# Gaussian work and the fluctuation–dissipation estimator: notes on a strained gold crystal

## Conventions and the claim

I strain a crystal along one axis while it is in contact with a bath at temperature $T$, and I want its free-energy change from the work recorded in repeated runs. I write $\beta=1/k_BT$. The control parameter is the strain $\varepsilon$, the relative change of the cell length along that axis, with the two transverse lengths held fixed. I choose the remaining configurational coordinates $x$ so that their range does not depend on $\varepsilon$, and I absorb any Jacobian of that choice into the energy function $H(x,\varepsilon)$. The canonical density and the Helmholtz free energy are

$$\rho_\varepsilon(x)=e^{\beta[F(\varepsilon)-H(x,\varepsilon)]},\qquad F(\varepsilon)=-k_BT\ln\int e^{-\beta H(x,\varepsilon)}\,dx. \tag{1}$$

A forward run starts from equilibrium at $\varepsilon_A$ and follows a prescribed protocol $\varepsilon(t)$ to $\varepsilon_B$ in a switching time $t_s$. A reverse run starts from equilibrium at $\varepsilon_B$ and follows $\varepsilon(t_s-t)$. In both directions I count the work done **on** the crystal,

$$W=\int_0^{t_s}\dot\varepsilon\,\frac{\partial H}{\partial\varepsilon}\,dt, \tag{2}$$

and call it $W_F$ or $W_R$. Angle brackets are averages over runs. I define $\Delta F=F(\varepsilon_B)-F(\varepsilon_A)$, the mean dissipated work $W_{\rm diss}=\langle W_F\rangle-\Delta F$, and the variance $\sigma^2=\operatorname{var}(W_F)$, which I take to be positive.

The claim is that for Gaussian work

$$W_{\rm diss}=\frac{\beta\sigma^2}{2},\qquad \Delta F=\langle W_F\rangle-\frac{\beta\sigma^2}{2}, \tag{3}$$

and

$$\Delta F=\frac{\langle W_F\rangle-\langle W_R\rangle}{2}. \tag{4}$$

For an arbitrary work distribution I call the combination $\langle W_F\rangle-\beta\sigma^2/2$ the fluctuation–dissipation estimator $\Delta F_{\rm FD}$, and the right side of (4) the forward–reverse estimator $\Delta F_{\rm FR}$.

My first route compares the probability of a path with that of its reverse and takes the Gaussian shape as a premise. My second solves an equation of motion and obtains the shape as a result.

## Route 1: path reversal and cumulants

### The ratio of path probabilities

I divide the protocol into $N$ steps, with strains $\varepsilon_0=\varepsilon_A,\varepsilon_1,\dots,\varepsilon_N=\varepsilon_B$. Step $k$ has two parts. First the strain changes from $\varepsilon_{k-1}$ to $\varepsilon_k$ at fixed configuration $x_{k-1}$. Then the configuration moves to $x_k$ at fixed strain, with a Markov transition probability $p_k(x_k|x_{k-1})$. I require detailed balance at the current strain:

$$p_k(x'|x)\,e^{-\beta H(x,\varepsilon_k)}=p_k(x|x')\,e^{-\beta H(x',\varepsilon_k)}. \tag{5}$$

The energy changes in the first parts add up to the work, which is the discrete form of (2). Those in the second parts add up to the heat $Q$ taken from the bath:

$$W=\sum_{k=1}^N\left[H(x_{k-1},\varepsilon_k)-H(x_{k-1},\varepsilon_{k-1})\right],$$

$$Q=\sum_{k=1}^N\left[H(x_k,\varepsilon_k)-H(x_{k-1},\varepsilon_k)\right].$$

The sum of the two telescopes, giving $W+Q=H(x_N,\varepsilon_B)-H(x_0,\varepsilon_A)$.

The reverse run performs the same operations in the opposite order. It draws $x_N$ from equilibrium at $\varepsilon_B$, moves to $x_{N-1}$ with $p_N$, sets the strain to $\varepsilon_{N-1}$, and continues in this way down to $\varepsilon_A$. Along the reversed path each strain change happens at the same configuration as before but with the opposite sign, so the work is $-W$. The probabilities of the path and of its reverse are

$$\mathcal P_F=\rho_{\varepsilon_A}(x_0)\prod_{k=1}^N p_k(x_k|x_{k-1}),\qquad \mathcal P_R=\rho_{\varepsilon_B}(x_N)\prod_{k=1}^N p_k(x_{k-1}|x_k).$$

By (5), the ratio of the two products is $e^{-\beta Q}$. By (1), the ratio of the two initial densities is $e^{\beta(W+Q-\Delta F)}$. The heat cancels when I multiply them, and

$$\mathcal P_F=e^{\beta(W-\Delta F)}\,\mathcal P_R.$$

The factor depends on the path through $W$ alone. Summing over all paths with a given work therefore gives the Crooks relation between the two work densities,

$$P_R(-W)=e^{-\beta(W-\Delta F)}\,P_F(W). \tag{6}$$

Since $P_R$ is normalised, integration over $W$ gives the Jarzynski equality,

$$\left\langle e^{-\beta W_F}\right\rangle=e^{-\beta\Delta F}. \tag{7}$$

### The cumulant series

I define the generating function of the forward work and its cumulants $\kappa_j$ by

$$\Psi_F(s)=\ln\left\langle e^{sW_F}\right\rangle=\sum_{j\ge1}\frac{\kappa_j s^j}{j!}.$$

Here $\kappa_1=\langle W_F\rangle$, $\kappa_2=\sigma^2$, and $\kappa_3$ is the third central moment. Equation (7) says that $\Delta F=-\Psi_F(-\beta)/\beta$. If the radius of convergence of the series exceeds $\beta$, I can insert $s=-\beta$ term by term:

$$\Delta F=\langle W_F\rangle-\frac{\beta\sigma^2}{2}+\frac{\beta^2\kappa_3}{6}-\frac{\beta^3\kappa_4}{24}+\cdots \tag{8}$$

### Gaussian forward work

Now I add the premise that the forward density is Gaussian with mean $\mu=\langle W_F\rangle$:

$$P_F(W)=\frac{1}{\sqrt{2\pi\sigma^2}}\exp\left[-\frac{(W-\mu)^2}{2\sigma^2}\right].$$

Completing the square gives

$$-\frac{(W-\mu)^2}{2\sigma^2}+sW=-\frac{(W-\mu-s\sigma^2)^2}{2\sigma^2}+s\mu+\frac{s^2\sigma^2}{2}. \tag{9}$$

The shifted Gaussian integrates to one, so $\Psi_F(s)=s\mu+s^2\sigma^2/2$ for every $s$. All cumulants beyond the second vanish, and the series (8) ends at second order. What remains is $\Delta F=\mu-\beta\sigma^2/2$, which is (3).

The reverse distribution needs no further premise, because (6) fixes it. Using (9) with $s=-\beta$, I find

$$P_R(-W)=\frac{e^{\beta(\Delta F-\mu+\beta\sigma^2/2)}}{\sqrt{2\pi\sigma^2}}\exp\left[-\frac{(W-\mu+\beta\sigma^2)^2}{2\sigma^2}\right].$$

The exponent in the prefactor is zero by (3). Thus $-W_R$ is Gaussian with mean $\mu-\beta\sigma^2$ and the same variance $\sigma^2$, and

$$\langle W_F\rangle=\Delta F+\frac{\beta\sigma^2}{2},\qquad \langle W_R\rangle=-\Delta F+\frac{\beta\sigma^2}{2}. \tag{10}$$

Half the difference of these two equations is (4). Their sum, $\langle W_F\rangle+\langle W_R\rangle=\beta\sigma^2$, and the equality of the two variances are necessary conditions for Gaussian work that I can check without knowing $\Delta F$.

### What the higher cumulants do to the estimators

For a general distribution, I multiply (6) by $e^{-sW}$ and integrate. This gives the generating function of the reverse work,

$$\Psi_R(s)=\beta\Delta F+\Psi_F(-s-\beta).$$

Differentiating at $s=0$, under the same convergence condition as for (8), I get

$$\langle W_R\rangle=-\Psi_F'(-\beta)=-\kappa_1+\beta\kappa_2-\frac{\beta^2\kappa_3}{2}+\frac{\beta^3\kappa_4}{6}-\cdots$$

Subtracting (8) from each estimator leaves the systematic errors

$$\begin{aligned}\Delta F_{\rm FD}-\Delta F&=-\frac{\beta^2\kappa_3}{6}+\frac{\beta^3\kappa_4}{24}-\cdots,\\ \Delta F_{\rm FR}-\Delta F&=\frac{\beta^2\kappa_3}{12}-\frac{\beta^3\kappa_4}{24}+\cdots\end{aligned} \tag{11}$$

The third cumulant enters the two errors with opposite signs, and its coefficient in the forward–reverse estimator is half as large.

## Route 2: solving a linear Langevin model

### The model and its free energy

Here I start again from (1) and (2) and use none of the relations (5) to (11). I take a cubic crystal of unstrained volume $V$, free of stress at $\varepsilon=0$ and strained along a cube axis. With the transverse lengths fixed, linear elasticity gives the energy $\tfrac12VC_{11}\varepsilon^2$, where I read $C_{11}$ as the fully relaxed isothermal modulus. To describe a delayed response I add one internal coordinate $q$, measured in units of strain, that is coupled linearly to $\varepsilon$:

$$H(q,\varepsilon)=\tfrac12VC_{11}\varepsilon^2+\tfrac12K(\varepsilon-q)^2,\qquad K=V\,\Delta C. \tag{12}$$

At frozen $q$ the modulus is $C_{11}+\Delta C$. The excess modulus $\Delta C>0$ is an assumed parameter of the model.

The integral over $q$ in (1) contributes the factor $\sqrt{2\pi k_BT/K}$, which does not depend on the strain. Hence

$$\Delta F=\tfrac12VC_{11}\left(\varepsilon_B^2-\varepsilon_A^2\right). \tag{13}$$

I let $q$ follow an overdamped Langevin equation with an assumed constant relaxation time $\tau$:

$$\dot q=-\frac{q-\varepsilon}{\tau}+\sqrt{2D}\,\xi(t).$$

The noise $\xi$ is Gaussian, has zero mean and covariance $\langle\xi(t)\xi(t')\rangle=\delta(t-t')$, and is independent of the initial state. I leave its strength $D$ open for the moment. The protocol is continuous and piecewise differentiable, and otherwise arbitrary.

### The lag and its statistics

The lag $y=\varepsilon-q$ obeys $\dot y=\dot\varepsilon-y/\tau-\sqrt{2D}\,\xi$. With the integrating factor $e^{t/\tau}$ I obtain

$$y(t)=y(0)e^{-t/\tau}+\int_0^t e^{-(t-t')/\tau}\left[\dot\varepsilon(t')-\sqrt{2D}\,\xi(t')\right]dt'. \tag{14}$$

At fixed strain the initial value decays, and the noise term builds up a Gaussian of zero mean whose variance tends to $2D\int_0^\infty e^{-2t/\tau}dt=D\tau$. The canonical density of (12) is a Gaussian in $y$ of zero mean and variance $k_BT/K$. The dynamics therefore holds the model at the bath temperature if

$$KD\tau=k_BT. \tag{15}$$

I draw $y(0)$ from this stationary distribution. The mean of (14) is then

$$\langle y(t)\rangle=\int_0^t e^{-(t-t')/\tau}\,\dot\varepsilon(t')\,dt'. \tag{16}$$

The fluctuation $\delta y=y-\langle y\rangle$ consists of the initial-value term and the noise term of (14), and neither contains the protocol. For $t\ge t'$ its covariance is

$$\langle\delta y(t)\,\delta y(t')\rangle=D\tau\,e^{-(t+t')/\tau}+2D\int_0^{t'}e^{-(t+t'-2t'')/\tau}\,dt''.$$

The integral term equals $D\tau\,[e^{-(t-t')/\tau}-e^{-(t+t')/\tau}]$, and its second part cancels the contribution of the initial value. For either order of the two times,

$$\langle\delta y(t)\,\delta y(t')\rangle=D\tau\,e^{-|t-t'|/\tau}. \tag{17}$$

The same exponential thus governs the mean response in (16) and the fluctuations in (17).

### The distribution of the work

From (12), $\partial H/\partial\varepsilon=VC_{11}\varepsilon+Ky$. In (2) the first term integrates to the free-energy change (13), whatever the protocol, so

$$W_F=\Delta F+K\int_0^{t_s}\dot\varepsilon(t)\,y(t)\,dt. \tag{18}$$

By (14), this is a constant plus a linear functional of $y(0)$ and $\xi$. These are jointly Gaussian, and a linear functional of jointly Gaussian variables is Gaussian. The work distribution is therefore Gaussian at every switching time, and it remains to find its mean and variance.

Inserting (16) into (18) gives

$$W_{\rm diss}=KJ,\qquad J=\int_0^{t_s}dt\int_0^t dt'\,\dot\varepsilon(t)\,\dot\varepsilon(t')\,e^{-(t-t')/\tau}. \tag{19}$$

Inserting (17) into the variance of (18) gives an integral over the whole square:

$$\sigma^2=K^2D\tau\int_0^{t_s}dt\int_0^{t_s}dt'\,\dot\varepsilon(t)\,\dot\varepsilon(t')\,e^{-|t-t'|/\tau}. \tag{20}$$

The integrand is symmetric under exchange of $t$ and $t'$. The square consists of the triangle $t'<t$, which is the domain of $J$, and its mirror image, so the double integral in (20) is twice $J$. Consequently

$$\frac{\sigma^2}{2}=K^2D\tau J=(KD\tau)\,W_{\rm diss}. \tag{21}$$

With (15) this reads $W_{\rm diss}=\beta\sigma^2/2$, which is (3). On this route the factor of two arises because the mean lag responds to earlier times, while the variance collects both orders of each pair of times.

### The reverse run

The reverse run starts from equilibrium at $\varepsilon_B$, where $y$ again has zero mean and variance $D\tau$. Equations (14) to (21) carry over, with $-\Delta F$ in place of $\Delta F$ and with the strain rate $-\dot\varepsilon(t_s-t)$.

In the double integral of (20) the two minus signs cancel. The substitution $t\to t_s-t$, $t'\to t_s-t'$ maps the square onto itself and leaves $|t-t'|$ unchanged. So $J$ has the same value in both directions, even for a protocol with no symmetry in time, and

$$\langle W_F\rangle=\Delta F+KJ,\qquad \langle W_R\rangle=-\Delta F+KJ.$$

Half the difference is (4). The reverse work is Gaussian by the same linearity argument, and by (21) it has the same variance as the forward work.

If (12) contains several independent internal coordinates, each with its own $K$ and $\tau$ and each obeying (15), their contributions to (18) are independent Gaussians. Means and variances add, so (3) and (4) hold for such a spectrum of relaxation times too.

## A slow ramp applied to gold

For a ramp at constant rate from $\varepsilon_A=0$ to $\varepsilon_B=\varepsilon_f$, equation (16) gives $\langle y\rangle=(\varepsilon_f\tau/t_s)(1-e^{-t/\tau})$. One more integration, with $u=t_s/\tau$, gives

$$W_{\rm diss}=K\varepsilon_f^2\,g(u),\qquad g(u)=\frac{u-1+e^{-u}}{u^2}. \tag{22}$$

As $u\to0$, $g\to\tfrac12$, and the dissipated work is the energy stored in the frozen internal coordinate. For a slow ramp, meaning $u\gg1$, I use $1-u\,g(u)=(1-e^{-u})/u$. It shows that $W_{\rm diss}$ falls short of $K\varepsilon_f^2\tau/t_s$ by a fraction smaller than $1/u$. The dissipated work then decreases as $1/t_s$ and the width $\sigma$ as $t_s^{-1/2}$.

In a simulation I replace the averages by sample statistics from $n$ independent runs. For Gaussian samples the sample mean and the unbiased sample variance are independent, by Cochran's theorem, and their variances are $\sigma^2/n$ and $2\sigma^4/(n-1)$. The sample version of $\Delta F_{\rm FD}$ is linear in these two statistics. It is therefore unbiased, with a standard error $\delta_{\rm FD}$ given by

$$\delta_{\rm FD}^2=\frac{\sigma^2}{n}+\frac{\beta^2\sigma^4}{2(n-1)}. \tag{23}$$

If I spend the same even number of runs on $n/2$ forward and $n/2$ reverse ramps, each sample mean has variance $2\sigma^2/n$. The sample version of (4) is also unbiased, and

$$\delta_{\rm FR}^2=\frac{\sigma^2}{n},\qquad \frac{\delta_{\rm FD}^2}{\delta_{\rm FR}^2}=1+\frac{n}{n-1}\,\beta W_{\rm diss}. \tag{24}$$

For the numbers I take a cubic cell of gold with edge 4 nm at 300 K, a final strain of 0.01, and 100 runs. The compiled room-temperature value of $C_{11}$, listed by Blaschke, is 192.44 GPa, and I use it as the relaxed isothermal modulus in (12). Within linear elasticity, (13) gives a free-energy change of 3.84 eV, or 149 $k_BT$.

I assume an excess modulus $\Delta C$ of 10 GPa and a relaxation time $\tau$ of 2 ps, which make $K\varepsilon_f^2$ equal to 399 meV. The dissipation, the widths and the standard errors below rest on these two assumed parameters, so they belong to the model and are not properties of gold.

| $t_s$ (ps) | $W_{\rm diss}$ (meV) | $\sigma$ (meV) | $\langle W_F\rangle$ (eV) | $\langle W_R\rangle$ (eV) | $\delta_{\rm FD}$ (meV) | $\delta_{\rm FR}$ (meV) |
|---|---|---|---|---|---|---|
| 20 | 36.0 | 43.1 | 3.8795 | -3.8076 | 6.69 | 4.31 |
| 100 | 7.83 | 20.1 | 3.8514 | -3.8357 | 2.30 | 2.01 |
| 500 | 1.59 | 9.07 | 3.8452 | -3.8420 | 0.935 | 0.907 |

In each row, (3) and (4) return the same value, 3.8436 eV. The uncorrected mean $\langle W_F\rangle$ is too high by $W_{\rm diss}$, which exceeds both standard errors in all three rows. The ratio $\delta_{\rm FD}/\delta_{\rm FR}$ falls from 1.55 for the fastest ramp to 1.03 for the slowest, as $\beta W_{\rm diss}$ in (24) falls from 1.39 to 0.0616.

The two standard errors merge once $W_{\rm diss}$ drops well below $k_BT$, as the plot against switching time shows for the same cell and final strain at 300 K, with 100 runs and the assumed $\Delta C$ of 10 GPa and $\tau$ of 2 ps. The dissipated work and the width $\sigma$ level off for $t_s\ll\tau$ and fall as $1/t_s$ and $t_s^{-1/2}$ for slow ramps. Because it falls faster, the bias $W_{\rm diss}$ of the uncorrected mean drops below the standard errors near $t_s=$ 1.5 ns.

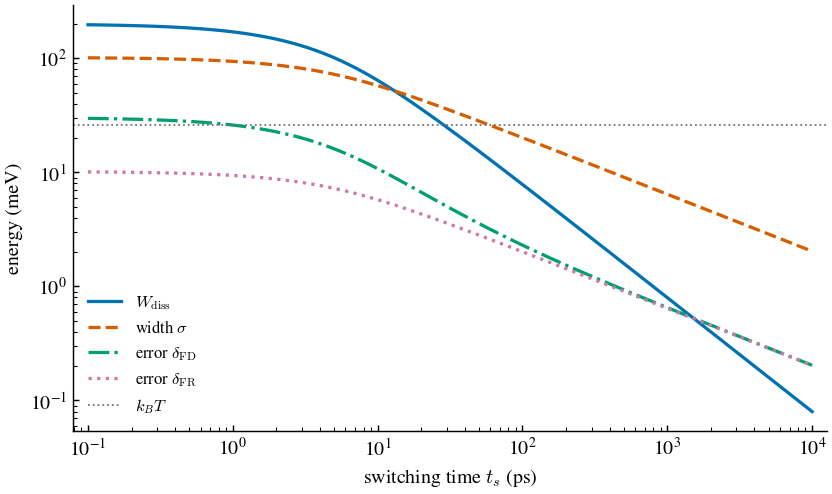

## What each route assumes

### Route 1

I used four premises:

1. Each run starts from the canonical distribution at its initial strain, at the same temperature in both directions.
2. The moves are Markovian and satisfy detailed balance (5) at that temperature.
3. The reverse run retraces the forward sequence of strains with the same transition probabilities.
4. The forward work is Gaussian.

The first three give (6) and (7) for any energy function with a finite partition function and for any switching speed. They do not require equilibrium at the end of a run. The series (8) and (11) need the convergence condition in addition, and the fourth premise satisfies it automatically.

The fourth premise concerns the tail of the distribution as well as its centre. By (9), the integrand $e^{-\beta W}P_F(W)$ of the Jarzynski average peaks at $\mu-\beta\sigma^2$, which lies $\beta\sigma$ standard deviations below the mean. For the fastest ramp in the table that is 1.67 standard deviations.

A small skewness cannot replace this premise, as the following model shows. I take $m$ independent harmonic coordinates whose stiffness is multiplied by $1+r$ in a single strain step, with $r>0$. The work is $W_F=\tfrac12rk_BT\sum_{i=1}^m z_i^2$, where the $z_i$ are independent standard normal variables. The Gaussian integrals give, for $s<\beta/r$,

$$\Psi_F(s)=-\frac m2\ln\left(1-\frac{rs}{\beta}\right),\qquad \kappa_j=\frac m2\,(j-1)!\,(rk_BT)^j.$$

Hence $\beta\Delta F=\tfrac m2\ln(1+r)$. The series (8) is the expansion of this logarithm, and it diverges for $r>1$ although $\Delta F$ is finite. In the reverse step the stiffness is multiplied by $1/(1+r)$, so $\beta\langle W_R\rangle=-mr/[2(1+r)]$. The errors of the two estimators are

$$\beta(\Delta F_{\rm FD}-\Delta F)=\frac m2\left[r-\frac{r^2}{2}-\ln(1+r)\right],$$

$$\beta(\Delta F_{\rm FR}-\Delta F)=\frac m4\left[r+\frac{r}{1+r}-2\ln(1+r)\right].$$

Their leading terms for small $r$ are $-mr^3/6$ and $mr^3/12$, in agreement with (11). The skewness $\kappa_3/\kappa_2^{3/2}=\sqrt{8/m}$ tends to zero as $m$ grows, while both errors grow in proportion to $m$. With assumed values of 10000 for $m$ and 0.1 for $r$, the skewness is 0.0283, yet the errors are −1.55 $k_BT$ and 0.722 $k_BT$. The central limit theorem controls the standardised shape of the distribution, whereas (11) involves the unscaled cumulants.

### Route 2

Here too I used four premises:

1. The energy is quadratic, and the internal coordinate couples linearly to the strain with a stiffness $K$ that does not depend on strain.
2. The dynamics is linear and overdamped, with a constant relaxation time and additive Gaussian white noise.
3. The noise strength satisfies (15).
4. Each run starts from the stationary distribution of that dynamics.

The first premise makes the work (18) linear in the fluctuating coordinate, and the second and fourth make that coordinate Gaussian. The stiffness step above violates the first premise: its coordinates are Gaussian, but its work is quadratic in them. Slowness is not among the premises. It sets the size of $W_{\rm diss}$ through (22) and plays no part in the shape of the distribution.

The third premise enters (3) but not (4). Suppose the noise and the initial ensemble correspond to another temperature $T'$, so that $KD\tau=k_BT'$, while I evaluate the estimator with $\beta=1/k_BT$ and keep the moduli fixed. Then (21) gives

$$\Delta F_{\rm FD}-\Delta F=\left(1-\frac{T'}{T}\right)W_{\rm diss}.$$

Equation (4) still holds in this model, because neither (13) nor $J$ contains $D$.

### Where the premises overlap

The Langevin model satisfies the detailed-balance premise of Route 1. At fixed strain, (14) and (15) show that over an interval $\Delta t$ the lag moves from $y$ to a Gaussian variable $y'$ with mean $ay$ and variance $(1-a^2)k_BT/K$, where $a=e^{-\Delta t/\tau}$. The product of this transition density and the canonical density of $y$ is proportional to

$$\exp\left[-\frac{\beta K\,(y^2-2ayy'+y'^2)}{2(1-a^2)}\right],$$

which is symmetric in $y$ and $y'$, as (5) demands. Route 1 thus proves that Gaussian work implies (3) and (4) for any dynamics that meets its first three premises. Route 2 supplies a dynamics with detailed balance whose work is Gaussian, and gives its width through (20) for any protocol.